# When a corrected Bethe logarithm stays positive down to zero energy

## Premises and conventions

I follow an electron of kinetic energy $E$ through a solid with $n$ atoms per unit volume and $Z$ electrons per atom. The stopping power is the energy loss per unit path, $S=-dE/ds$, so a slowing electron has $S>0$. I write $e^2$ for the Gaussian squared charge, which in SI quantities is $q_e^2/(4\pi\varepsilon_0)$ with $q_e$ the elementary charge. Euler's number appears as $\exp(1)$ to keep the two apart. The electron is nonrelativistic, and $J>0$ is the mean excitation energy of the solid.

The question is which values of $k$ in the Joy-Luo substitution

$$J\;\to\;J^*(E)=\frac{J}{1+kJ/E},\qquad k\ge 0,$$

make the stopping power positive at every $E>0$. I take $k\ge0$ because a negative $k$ would make the argument of the logarithm nonpositive at small $E$.

To see where the numerical constant in the logarithm comes from, I start one step before the Bethe formula and split the collisions at an energy transfer $W_c$. This cutoff is taken to be large compared with the binding energies and small compared with $E$. My two premises are:

1. Collisions with transfers below $W_c$ contribute Bethe's soft-collision term
$$S_<=\frac{\pi e^4nZ}{E}\ln\frac{4EW_c}{J^2}.$$
2. Collisions with transfers $W$ above $W_c$ are collisions with free electrons at rest. Their cross section is the nonrelativistic Møller form
$$\frac{d\sigma}{dW}=\frac{\pi e^4}{E}\left[\frac1{W^2}+\frac1{(E-W)^2}-\frac1{W(E-W)}\right].$$

The two outgoing electrons are indistinguishable, and I call the faster one the primary. The transfer therefore runs up to $E/2$.

## The constant in the logarithm

The hard collisions contribute $S_>=nZ\int_{W_c}^{E/2}W\,(d\sigma/dW)\,dW$. With $w=W/E$ and $w_c=W_c/E$ this is

$$S_>=\frac{\pi e^4nZ}{E}\,H(w_c),\qquad H(w_c)=\int_{w_c}^{1/2}\left[\frac1w+\frac{w}{(1-w)^2}-\frac1{1-w}\right]dw .$$

The three terms have elementary antiderivatives. The first is $\ln w$. For the second I write $w=1-(1-w)$, which gives

$$\frac{w}{(1-w)^2}=\frac1{(1-w)^2}-\frac1{1-w},$$

with antiderivative $1/(1-w)+\ln(1-w)$. The third term, with its minus sign, has antiderivative $\ln(1-w)$. Inserting the limits gives

$$H(w_c)=-\ln(2w_c)+2-\frac1{1-w_c}-2\ln2-2\ln(1-w_c).$$

Since $w_c$ is small by premise, I let it go to zero in the terms that have a finite limit:

$$H(w_c)\to-\ln(2w_c)+1-2\ln2=\ln\frac{\exp(1)\,E}{8W_c}.$$

Adding the soft part removes the cutoff:

$$S_<+S_>=\frac{\pi e^4nZ}{E}\ln\left[\frac{4EW_c}{J^2}\,\frac{\exp(1)E}{8W_c}\right]
=\frac{\pi e^4nZ}{E}\ln\frac{\exp(1)E^2}{2J^2}.$$

The argument is a square, so the factor 2 comes out of the logarithm and

$$S_0(E)=\frac{2\pi e^4nZ}{E}\ln\frac{aE}{J},\qquad a=\sqrt{\frac{\exp(1)}2}.$$

The value of $a$ is 1.166.

From here on I treat this expression as a function defined on all $E>0$. This extension is a further premise: the splitting above assumed an $E$ that is large compared with the binding energies. What follows is a statement about the extended function and its correction.

The sign problem is now explicit. The prefactor is positive, so $S_0$ is negative for $E<J/a$. In that interval the formula would make an electron gain energy along its path.

## The substitution

Replacing $J$ by $J^*$ changes the ratio inside the logarithm to

$$\frac{E}{J^*}=\frac EJ\left(1+\frac{kJ}{E}\right)=\frac EJ+k .$$

The energy-dependent correction is thus a constant shift of the reduced energy. With

$$x=\frac EJ,\qquad B=2\pi e^4nZ,$$

the corrected stopping power reads

$$S_k(E)=\frac BJ\,f_k(x),\qquad f_k(x)=\frac{\ln[a(x+k)]}{x}.$$

Here $B$ has the dimension of energy squared per length, so $B/J$ is a stopping power and $f_k$ is a pure number. Setting $k=0$ returns $S_0$.

The change relative to the uncorrected formula follows by subtraction:

$$f_k(x)-f_0(x)=\frac1x\ln\left(1+\frac kx\right).$$

For $k>0$ this lies between 0 and $k/x^2$, because $0<\ln(1+t)<t$ for $t>0$. The correction therefore raises the stopping power at every energy, and the amount it adds is smaller than $kBJ/E^2$.

## The positivity threshold

For $x>0$ the sign of $f_k(x)$ is the sign of its logarithm. A logarithm is positive when its argument exceeds 1, so

$$f_k(x)>0\quad\Longleftrightarrow\quad a(x+k)>1\quad\Longleftrightarrow\quad x>\frac1a-k .$$

I define

$$k^*=\frac1a=\sqrt{\frac2{\exp(1)}},$$

whose value is 0.858. There are two cases.

**Case $k\ge k^*$.** The right-hand side $k^*-k$ is zero or negative. Every $x>0$ satisfies the inequality, so $S_k(E)>0$ for every $E>0$. This includes equality: at $k=k^*$ the logarithm is $\ln(1+ax)$, which is positive for every $x>0$.

**Case $0\le k<k^*$.** The number $x_0=k^*-k$ is positive. At $x=x_0$ the stopping power vanishes, and for $0<x<x_0$ it is negative. Positivity fails on the interval

$$0<E<E_0,\qquad E_0=J\,(k^*-k).$$

Together the two cases prove the equivalence

$$S_k(E)>0\ \text{ for every }E>0\quad\Longleftrightarrow\quad k\ge\frac1a .$$

The threshold contains neither $J$, $n$ nor $Z$, so within these premises it is the same number for every solid. The material enters through the energy scale $J$ of the interval that is lost when $k$ is too small.

The same condition can be read from $J^*$. Positivity means $J^*(E)<aE$. As $E\to0$ with $k>0$,

$$J^*(E)=\frac{JE}{E+kJ}\to\frac Ek ,$$

so the effective excitation energy falls in proportion to $E$. The threshold is the value of $k$ at which the limiting slope $1/k$ equals $a$.

## The limit of zero energy

The prefactor $1/x$ diverges as $x\to0$, while the logarithm tends to $\ln(ak)$ for $k>0$. Three behaviours follow.

- For $k>k^*$, $\ln(ak)>0$ and $S_k\to+\infty$.
- For $0<k<k^*$, $\ln(ak)<0$ and $S_k\to-\infty$. For $k=0$ the logarithm itself tends to $-\infty$, and so does $S_0$.
- For $k=k^*$, numerator and denominator both vanish, and the limit needs a calculation.

For the third case I use the integral

$$\ln(1+t)=\int_0^t\frac{dv}{1+v},\qquad t>0 .$$

Between its end points the integrand lies between $1/(1+t)$ and 1, hence

$$\frac{t}{1+t}<\ln(1+t)<t .$$

With $t=ax$, division by $x$ gives

$$\frac{a}{1+ax}<f_{k^*}(x)<a .$$

Both bounds tend to $a$ as $x\to0$, so $f_{k^*}(x)\to a$ and

$$\boxed{\;\lim_{E\to0}S_{k^*}(E)=2\pi e^4nZ\,\frac aJ\;}$$

Among all $k\ge0$, $k^*$ is the one value with a finite limit, since the other cases diverge. The next term of the series $\ln(1+t)=t-t^2/2+\dots$ gives the approach to it:

$$S_{k^*}(E)=\frac{aB}{J}\left[1-\frac{aE}{2J}+O\!\left(\frac{E^2}{J^2}\right)\right].$$

## Shape of the curve on either side

I want to know whether the threshold also separates curves with a maximum from curves without one. Differentiation gives

$$f_k'(x)=\frac1{x^2}\left[\frac{x}{x+k}-\ln[a(x+k)]\right].$$

With $u=a(x+k)$ and $p=ak$, the fraction becomes $x/(x+k)=1-p/u$, so

$$f_k'(x)=-\frac{g(u)}{x^2},\qquad g(u)=\ln u-1+\frac pu,\qquad u>p .$$

The derivative $g'(u)=(u-p)/u^2$ is positive for $u>p$, so $g$ increases throughout the allowed range.

If $k\ge k^*$, then $p\ge1$. As $u$ falls to its lower end $p$, $g$ tends to $\ln p\ge0$. Since $g$ increases from there, $g>0$ for all $x>0$, and $S_k$ decreases monotonically with energy.

If $0\le k<k^*$, then $p<1$. At the lower end $g$ tends to $\ln p<0$, or to $-\infty$ when $p=0$, and for large $u$ it grows without bound. It has one zero $u_m$, where $S_k$ has its maximum. The condition $g(u_m)=0$ reads $\ln u_m=(u_m-p)/u_m$. With $x_m=(u_m-p)/a$ the height is

$$f_k(x_m)=\frac{\ln u_m}{x_m}=\frac a{u_m}.$$

To solve for $u_m$ I set $y=p/u_m$, which lies in $0\le y<1$. Then $\ln u_m=1-y$, so $u_m=\exp(1-y)$ and $y=p\exp(y-1)$. Multiplying by $-\exp(-y)$ gives

$$(-y)\exp(-y)=-\frac{p}{\exp(1)} .$$

Since $-y>-1$, the solution is the principal branch $W_0$ of the Lambert function, and

$$u_m=\exp\left[1+W_0\!\left(-\frac{ak}{\exp(1)}\right)\right].$$

As $k\to k^*$ from below, $W_0\to-1$ and $u_m\to1$. The maximum then moves to $x_m\to0$ and its height tends to $a$. The finite limit at the threshold is thus the end point of the family of maxima.

The threshold $k^*$ separates curves with a maximum from curves that decrease monotonically, as the plot of $f_k(x)$ against the reduced energy shows for $k$ one tenth below $k^*$, at $k^*$ and one tenth above it, with $a$ fixed. Toward zero energy the lowest curve passes its maximum and turns negative, the middle one approaches $a$, and the highest one rises above $a$.

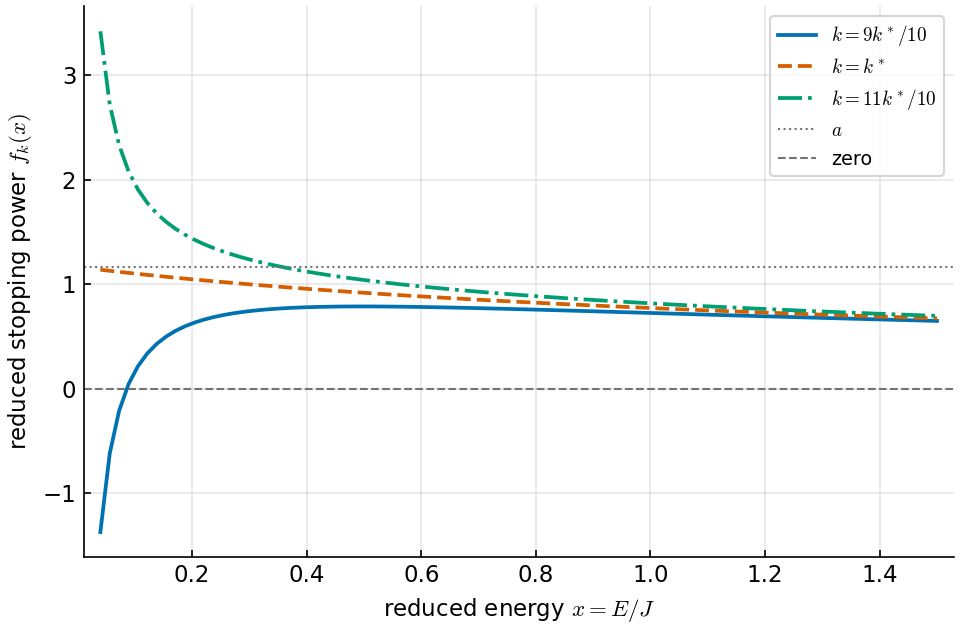

## Consequence for the path length

I add the continuous-slowing-down premise: the energy follows $dE/ds=-S_k(E)$ without fluctuations. The path needed to slow from $E$ to $E_1$ is $\int_{E_1}^{E}dE'/S_k(E')$.

At the threshold the path down to zero energy is

$$R(E)=\frac{J^2}{B}\int_0^{x}\frac{t\,dt}{\ln(1+at)} .$$

The bounds on $\ln(1+at)$ put the integrand between $1/a$ and $1/a+t$, so the integral is finite. The substitution $v=1+at$ turns it into

$$\frac1{a^2}\int_1^{U}\frac{v-1}{\ln v}\,dv,\qquad U=1+ax .$$

With $\mathrm{Ei}$ the exponential integral, $\mathrm{Ei}'(z)=\exp(z)/z$, the terms $v/\ln v$ and $1/\ln v$ have antiderivatives $\mathrm{Ei}(2\ln v)$ and $\mathrm{Ei}(\ln v)$. Near $z=0$ the function behaves as $\mathrm{Ei}(z)=\gamma+\ln|z|+O(z)$, with $\gamma$ Euler's constant. The difference at the lower end $v\to1$ is therefore $\ln2$, and

$$R(E)=\frac{J^2}{a^2B}\left[\mathrm{Ei}(2\ln U)-\mathrm{Ei}(\ln U)-\ln2\right].$$

For $k<k^*$ an electron that starts at $x>x_0$ approaches the zero of the stopping power. Since $a(x_0+k)=1$, the logarithm there is

$$\ln[a(t+k)]=\ln[1+a(t-x_0)]<a(t-x_0),\qquad t>x_0 .$$

The path from $x$ down to $x_0+\delta$ therefore obeys

$$\frac{J^2}{B}\int_{x_0+\delta}^{x}\frac{t\,dt}{\ln[a(t+k)]}>\frac{J^2}{B}\,\frac{x_0}{a}\ln\frac{x-x_0}{\delta},$$

which diverges as $\delta\to0$. Below the threshold the model electron never reaches $E_0$ in a finite path.

## Rounded constants

The proof of the threshold used $a>0$ and no other property of $a$. If a program stores a rounded $a$, its threshold is the reciprocal of that rounded value.

If $a$ and $k$ are rounded separately, then $ak=1+\eta$ with some mismatch $\eta$, and the logarithm becomes $\ln(1+\eta+ax)$. A positive $\eta$ makes $S_k$ diverge to $+\infty$ at zero energy. A negative $\eta$ brings back a zero at $x_0=-\eta/a$. For the unrounded $a$ and $k=$ 0.858 the mismatch is 2.75 × 10⁻⁴, which is positive. To keep the finite limit I evaluate the threshold case as $\ln(1+ax)/x$, where the product $ak^*$ has been replaced by 1.

## Electrons of 500 eV in a model of gold

I take a model metal with the atomic number of gold, $Z=$ 79. Its other parameters are assumed: an atomic density $n=$ 6 × 10²² $\mathrm{cm^{-3}}$, a mean excitation energy $J=$ 800 eV and, for comparison, a correction constant $k=$ 0.85 below the threshold. The results belong to this model.

At $E=$ 500 eV the argument of the uncorrected logarithm is $aE/J=$ 0.729. It is smaller than 1, so the uncorrected stopping power is negative:

$S_0=$ −39.1 eV/nm.

With $k=k^*$ the effective excitation energy is $J^*=$ 337 eV. The argument becomes $1+aE/J=$ 1.73, and

$S_{k^*}=$ 67.6 eV/nm.

The zero-energy limit is $aB/J=$ 90.0 eV/nm. It is larger than the value at 500 eV, as the monotonic decrease requires. The path length down to zero energy is $R=$ 6.50 nm.

For the assumed $k=$ 0.85 the stopping power at 500 eV is lower than the threshold value by 0.959 %. Its maximum lies at 101 eV and its zero at $E_0=$ 6.21 eV. The table gives the three stopping powers in eV/nm.

| $E$ (eV) | $k=0$ | $k=$ 0.85 | $k=k^*$ |
|---|---|---|---|
| 500 | −39.1 | 67.0 | 67.6 |
| 100 | −1190 | 79.1 | 84.0 |
| 5 | −6.08 × 10⁴ | −21.8 | 89.7 |

The last row lies below $E_0$. There the middle column is negative, while the threshold column stays positive and below its limit $aB/J$.